Dear Clara,

The ionisation of a shallow donor by THz light can be read off one complex number, the quasienergy $\varepsilon=E_0+S-\tfrac{i}{2}\hbar\Gamma$ of the driven ground state. Its real part contains the light shift $S$, its imaginary part the ionisation rate $\Gamma$. Below I derive both to second order in the field, turn $\Gamma$ into a cross-section inside germanium, and evaluate everything for a hydrogenic donor.

## Premises and conventions

The donor electron has charge $-e$ with $e>0$ and an isotropic effective mass $m$. The host is non-magnetic and lossless, with a real relative permittivity $\varepsilon_r$ that serves both for the binding and at the light frequency. Its refractive index is therefore $n_r=\sqrt{\varepsilon_r}$. The donor Hamiltonian is

$$H_0=-\frac{1}{2}\,\frac{\hbar^2}{m}\nabla^2-\frac{e^2}{4\pi\varepsilon_0\varepsilon_r r}.$$

The electron starts in the ground state $|0\rangle$ of energy $E_0=-E_B$. The light is linearly polarised along $z$ and uniform over the donor. The field acting on the electron is $F\cos\omega t$, where $F$ is the **peak** field inside the crystal. The dipole is $-ez$, so the coupling energy is

$$V(t)=eFz\cos\omega t=\frac{eFz}{2}\left(e^{-i\omega t}+e^{i\omega t}\right).$$

One photon suffices for ionisation: $\hbar\omega>E_B$.

## From the Schrödinger equation to coupled channels

The Hamiltonian is periodic in time, so I look for a Floquet solution

$$\Psi(t)=e^{-i\varepsilon t/\hbar}\sum_{n}\phi_n\,e^{-in\omega t}.$$

The channel $\phi_n$ has energy $\varepsilon+n\hbar\omega$, that is, $n$ photons have been absorbed. Inserting this into $i\hbar\,\partial_t\Psi=(H_0+V)\Psi$ and comparing the coefficients of $e^{-in\omega t}$ gives

$$(\varepsilon+n\hbar\omega-H_0)\,\phi_n=\frac{eF}{2}\,z\,(\phi_{n-1}+\phi_{n+1}).$$

At zero field, $\phi_0=|0\rangle$, $\varepsilon=E_0$ and all other channels are empty. I fix the normalisation by $\langle0|\phi_0\rangle=1$. Projecting the $n=0$ equation on $\langle0|$, and letting $H_0$ act to the left, gives

$$\varepsilon-E_0=\frac{eF}{2}\,\langle0|z|\phi_1+\phi_{-1}\rangle .$$

The surface terms of this step vanish because the bound state decays exponentially. To obtain $\varepsilon$ to order $F^2$ we need $\phi_{\pm1}$ to order $F$. At that order their source is $z|0\rangle$, and $\varepsilon$ on the left of the channel equations may be replaced by $E_0$, since the difference is itself of order $F^2$.

## The outgoing-wave condition

The channel $n=-1$ has energy $E_0-\hbar\omega$, below the spectrum of $H_0$. Its solution is unique and decays at large distance.

The channel $n=1$ has the positive energy $E_0+\hbar\omega$, and a boundary condition is needed. Add $i\eta$ with $\eta>0$ to this energy. The wave number $q=\sqrt{2(E_0+\hbar\omega+i\eta)m}/\hbar$ then has a positive imaginary part, and the square-integrable solution behaves as $e^{iqr}$ times a power of $r$. For $\eta\to0^+$ it becomes an outgoing wave. Thus

$$\phi_1=\frac{eF}{2}\,\frac{1}{E_0+\hbar\omega+i0-H_0}\,z|0\rangle,\qquad
\phi_{-1}=\frac{eF}{2}\,\frac{1}{E_0-\hbar\omega-H_0}\,z|0\rangle .$$

The wave $\phi_1$ extends to infinity and is not square-integrable. The usual proof that eigenvalues are real therefore does not apply, and $\varepsilon$ may be complex.

## The polarisability appears

Define

$$\alpha(\omega+i0)=e^2\langle0|z\left[\frac{1}{H_0-E_0-\hbar\omega-i0}+\frac{1}{H_0-E_0+\hbar\omega}\right]z|0\rangle .$$

This is the ordinary dynamic polarisability. To see it, insert the first-order channels into the mean dipole. The permanent dipole is zero by parity, and

$$p(t)=-2e\,\mathrm{Re}\left[\langle0|z|\phi_1\rangle e^{-i\omega t}+\langle0|z|\phi_{-1}\rangle e^{i\omega t}\right]=\mathrm{Re}\left[\alpha F e^{-i\omega t}\right],$$

where the second matrix element is real. Substituting the same channels into the equation for $\varepsilon$ reverses the sign of both denominators:

$$\varepsilon-E_0=-\frac14\,\alpha(\omega+i0)\,F^2 .$$

The factor $\frac14$ comes from the two factors $\frac12$ in $V$, one for absorbing and one for returning the photon. Comparing real and imaginary parts with $\varepsilon=E_0+S-\frac{i}{2}\hbar\Gamma$,

$$\boxed{S=-\frac14\,\mathrm{Re}\,\alpha\,F^2,\qquad \Gamma=\frac{\mathrm{Im}\,\alpha\,F^2}{2\hbar}}$$

The bound amplitude evolves as $e^{-i\varepsilon t/\hbar}$, so its probability falls as $e^{-\Gamma t}$. The sign is right: $1/(u-i0)=\mathrm P(1/u)+i\pi\delta(u)$ makes $\mathrm{Im}\,\alpha$ non-negative.

## Why this rate is ionisation

Let $J$ be the probability current of $\phi_1$ through a large sphere. For a wave obeying $i\hbar\,\partial_t\chi=H_0\chi+\frac{eF}{2}z\chi_0$ with constant density $|\chi|^2$, the continuity equation gives

$$J=\frac{2}{\hbar}\,\mathrm{Im}\,\langle\phi_1|\tfrac{eF}{2}z|0\rangle=-\frac2\hbar\,\mathrm{Im}(\varepsilon-E_0)=\Gamma .$$

The second equality holds because $\langle0|z|\phi_{-1}\rangle$ is real. The probability lost by the donor is the probability carried away by the outgoing electron.

The energy balance agrees. The power delivered to the donor, averaged over one cycle, is

$$\overline{F\cos\omega t\,\frac{dp}{dt}}=\frac12\,\omega\,\mathrm{Im}\,\alpha\,F^2=\hbar\omega\,\Gamma,$$

one photon energy for each ionisation.

## Cross-section inside the crystal

A travelling plane wave in the host has the cycle-averaged intensity $I=\frac12 n_r\varepsilon_0 cF^2$. The cross-section $\sigma$ is defined by absorbed power $=\sigma I$. Therefore

$$\boxed{\Gamma=\frac{\sigma I}{\hbar\omega},\qquad \sigma=\frac{\omega\,\mathrm{Im}\,\alpha}{n_r\varepsilon_0c}}$$

The index $n_r$ belongs here because $F$ and $I$ are both taken inside the crystal. With $n_r=1$ one has the vacuum form.

## The hydrogenic donor: general integral

The Bohr radius and binding energy of the model are

$$a=\frac{4\pi\varepsilon_0\varepsilon_r\hbar^2}{me^2},\qquad E_B=\frac{1}{2}\,\frac{\hbar^2}{ma^2}.$$

From here on $r$ is measured in units of $a$, and $y=(E-E_0)/E_B$ denotes a transition energy. The radial ground state is $u_0=2re^{-r}$. The operator $z$ connects it to p states with $m_l=0$, and the angular factor squared is $\frac13$.

Every p state has a radial function proportional to $r^2e^{-\kappa r}M(b,4,2\kappa r)$, where $M$ is Kummer's function. The dipole integral thus needs the Laplace transform

$$\int_0^\infty r^3e^{-pr}M(b,4,qr)\,dr=6\,p^{\,b-4}(p-q)^{-b},$$

obtained by integrating the power series of $M$ term by term for large $p$ and continuing analytically in $p$. Minus its derivative with respect to $p$ supplies the required extra power of $r$:

$$K=\int_0^\infty r^4e^{-pr}M(b,4,qr)\,dr=6\,p^{\,b-4}(p-q)^{-b}\left[\frac{4-b}{p}+\frac{b}{p-q}\right].$$

## Continuum strength

For $y>1$ set $k=\sqrt{y-1}$. Then $\kappa=ik$, $b=2+i/k$, $p=1+ik$ and $q=2ik$. The bracket becomes $2/(1+k^2)$. The two powers combine through $(1+ik)/(1-ik)=e^{2i\arctan k}$, and

$$K=6\,\frac{2\,e^{-2\arctan(k)/k}}{(1+k^2)^3}.$$

Next comes the normalisation. The function $C\,k^2r^2e^{-ikr}M(2+i/k,4,2ikr)$ is real by Kummer's transformation. The large-argument form of $M$ shows that it oscillates with unit amplitude if $C=\frac13e^{\pi/2k}|\Gamma(2+i/k)|$, where $\Gamma(\cdot)$ is here the gamma function. With $|\Gamma(2+i/k)|^2=(1+k^{-2})(\pi/k)/\sinh(\pi/k)$,

$$C^2=\frac{1+k^2}{9k^2}\,\frac{2\pi/k}{1-e^{-2\pi/k}} .$$

A radial wave of amplitude $A_k$ has the overlap $A_k^2\frac{\pi}{2}\delta(k-k')=A_k^2\,\pi k\,\delta(y-y')$. Normalisation in $y$ therefore requires $A_k^2=1/(\pi k)$. The squared matrix element of $z/a$ per unit $y$ is

$$h(y)=\frac{4k^3}{3\pi}\,(CK)^2=\frac{2^7}{3\,y^5}\,\frac{e^{-4\arctan(k)/k}}{1-e^{-2\pi/k}} .$$

At threshold $\arctan(k)/k\to1$, so $h\to\frac{2^7}{3}\,e^{-4}$. The ionisation rate starts with a finite step.

## Bound strengths, needed for the shift

For the bound p states, $n\ge2$, we have $y_n=1-1/n^2$, $\kappa=1/n$ and $b=2-n$. Orthogonality of the Laguerre polynomials fixes the squared normalisation constant as $4(n^2-1)/(9n^5)$. With $p=1+1/n$ and $q=2/n$ the bracket in $K$ equals $2n^2/(n^2-1)$, and

$$K_n=6\,\frac{2\,n^6}{(n^2-1)^3}\left(\frac{n-1}{n+1}\right)^{n},\qquad
s_n=\frac{2^8}{3}\,\frac{n^7}{(n^2-1)^5}\left(\frac{n-1}{n+1}\right)^{2n},$$

where $s_n$ is the squared matrix element of $z/a$. Completeness requires $\sum_n s_n+\int_1^\infty h\,dy=\langle z^2\rangle/a^2=1$. Numerical evaluation, with the sum taken up to $n=$ 100, gives 1.00.

## Closed result for the model

Write $x=\hbar\omega/E_B>1$. Inserting the strengths into the definition of $\alpha$ and separating the pole at $y=x$,

$$\alpha=\frac{e^2a^2}{E_B}\left[A(x)+i\pi h(x)\right],$$

$$A(x)=\sum_{n\ge2}\frac{2y_ns_n}{y_n^2-x^2}+\mathrm P\!\int_1^\infty\frac{2y\,h(y)}{y^2-x^2}\,dy .$$

Hence

$$S=-\frac{(eFa)^2}{4E_B}A(x),\qquad \hbar\Gamma=\frac{\pi(eFa)^2}{2E_B}h(x).$$

Finally $e^2/E_B=8\pi\varepsilon_0\varepsilon_r a$ turns the cross-section into

$$\sigma=8\pi^2n_r\,\frac{\omega a}{c}\,a^2\,h(x).$$

The field has dropped out of $\sigma$, as it must at second order.

## Numbers for a donor in germanium

I take $\varepsilon_r=$ 16.2 for Ge (compiled value, Ioffe Institute) and an assumed isotropic mass $m=$ 0.2 $m_e$. The numbers below are therefore those of this model donor. The light has a photon energy of 16 meV, a frequency of 3.87 THz, and a peak field of 100 V/cm inside the crystal.

| Quantity | Value |
|---|---|
| Bohr radius $a$ | 4.29 nm |
| Binding energy $E_B$ | 10.4 meV |
| Scaled photon energy $x$ | 1.54 |
| Dispersive factor $A(x)$, sum up to $n=$ 100 | −1.03 |
| Continuum strength $h(x)$ | 0.155 |
| Light shift $S$ | 4.56 × 10⁻⁸ eV |
| Half-width $\hbar\Gamma/2$ | 2.16 × 10⁻⁸ eV |
| Ionisation rate $\Gamma$ | 6.57 × 10⁷ s⁻¹ |
| Intensity $I$ in the crystal | 53.4 W/cm² |
| Cross-section $\sigma$ | 3.15 × 10⁻¹⁵ cm² |

Since $x>1$, the one-photon channel is open. The shift is positive: at this frequency the light raises the ground level.

Separating the pole at $y=x$ split $\alpha$ into the part $A(x)$ that gives the shift and the part $h(x)$ that gives the rate; the figure plots the resulting $S$ and $\hbar\Gamma/2$ against photon energy above threshold, for the same model donor with the peak field held at 100 V/cm. Just above threshold the two are of similar size. Both fall as the photon energy rises, but the half-width falls faster, so that at the upper end of the range the quasienergy is displaced much more than it is broadened.

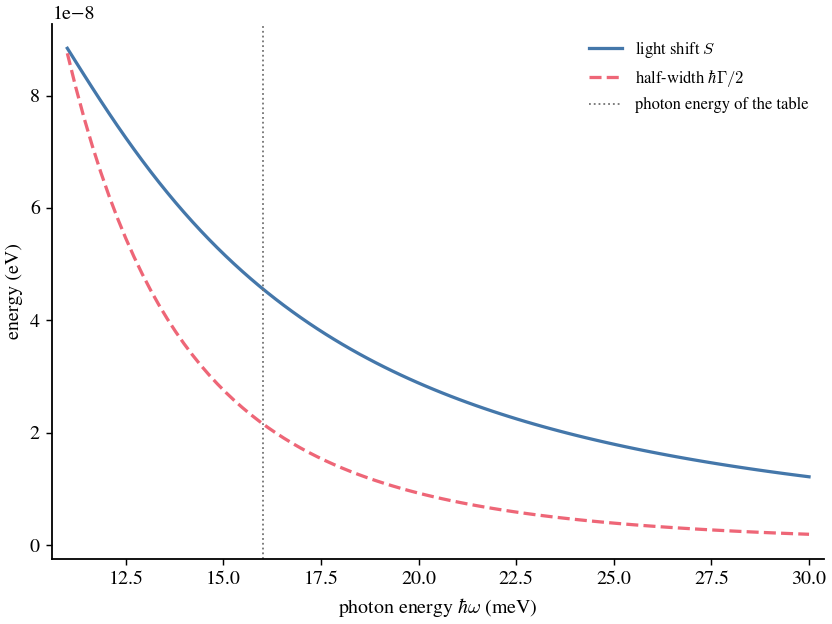

For your pulse, suppose the field amplitude is constant for 10 ns and ionisation is the sole process that changes the donor population. The ionised fraction is then $1-e^{-\Gamma\tau}=$ 0.481, with $\tau$ the pulse length. The complex quasienergy relative to the unperturbed level is $S-\frac{i}{2}\hbar\Gamma$: its real part is the light shift in the table, and its imaginary part is minus the half-width in the table.